# Reading resistance from a spectral map

**Problem.** Three model metal wires near absolute zero share the same Fermi surface and the same weak impurities, which scatter equally in all directions. In the second, electrons drag a cloud of virtual phonons, with coupling strength $\lambda$. The third has no phonons, but its band mass is $M$ times larger. Rank their resistivities.

Each strip shows where a calculated electron peak exceeds half its maximum, in wave number $k$ and energy.

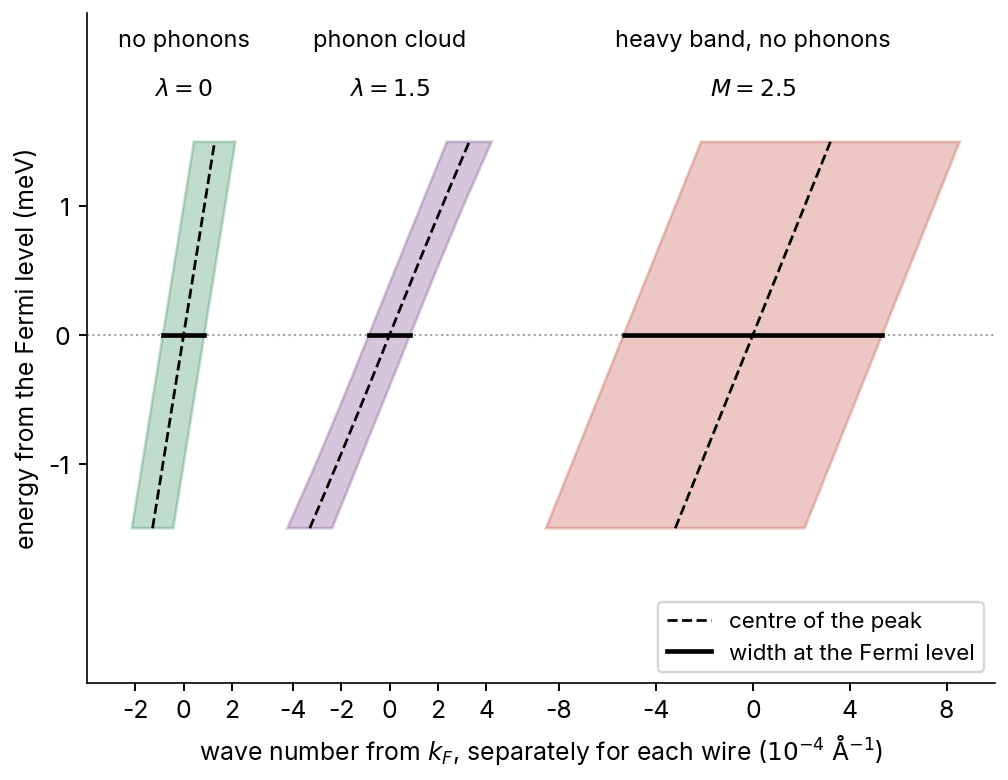

## Solution

Cut horizontally. At fixed energy, the peak's full width in wave number is the inverse mean free path, $\Delta k=1/\ell$. With the Fermi surface fixed, conductivity is proportional to $\ell$, so resistivity is proportional to the length of the black bar.

The green strip's bar is about $1.7\times10^{-4}$ Å$^{-1}$ long, giving $\ell\approx5900$ Å. Measure the purple strip's bar in the same way: its length gives the second wire's place in the ranking. The red strip's bar runs between about $\pm5.3$, so the third wire's resistivity is higher than the first's by

$$\frac{10.6}{1.7}\approx6.2,$$

close to the expected $M^2=6.25$. One factor $M$ comes from the lower speed, the other from the greater density of states to scatter into.

Yet the purple and red strips have nearly parallel dashed lines, so their electrons are equally slow. Slowness alone does not set the resistance.

## The step behind it

The conductivity formula integrates the squared peak over band energy at fixed electron energy. The real part of the phonon self-energy only moves the peak's centre, so it drops out of that integral. In the figure, it slides each horizontal slice of the green strip sideways, tilting the strip without widening the slice.

A vertical cut through $k_F$ shows the compensation: the green strip spans about $\pm1$ meV, the purple about $\pm0.4$ meV. The dressed electron moves 2.5 times more slowly and lives 2.5 times longer.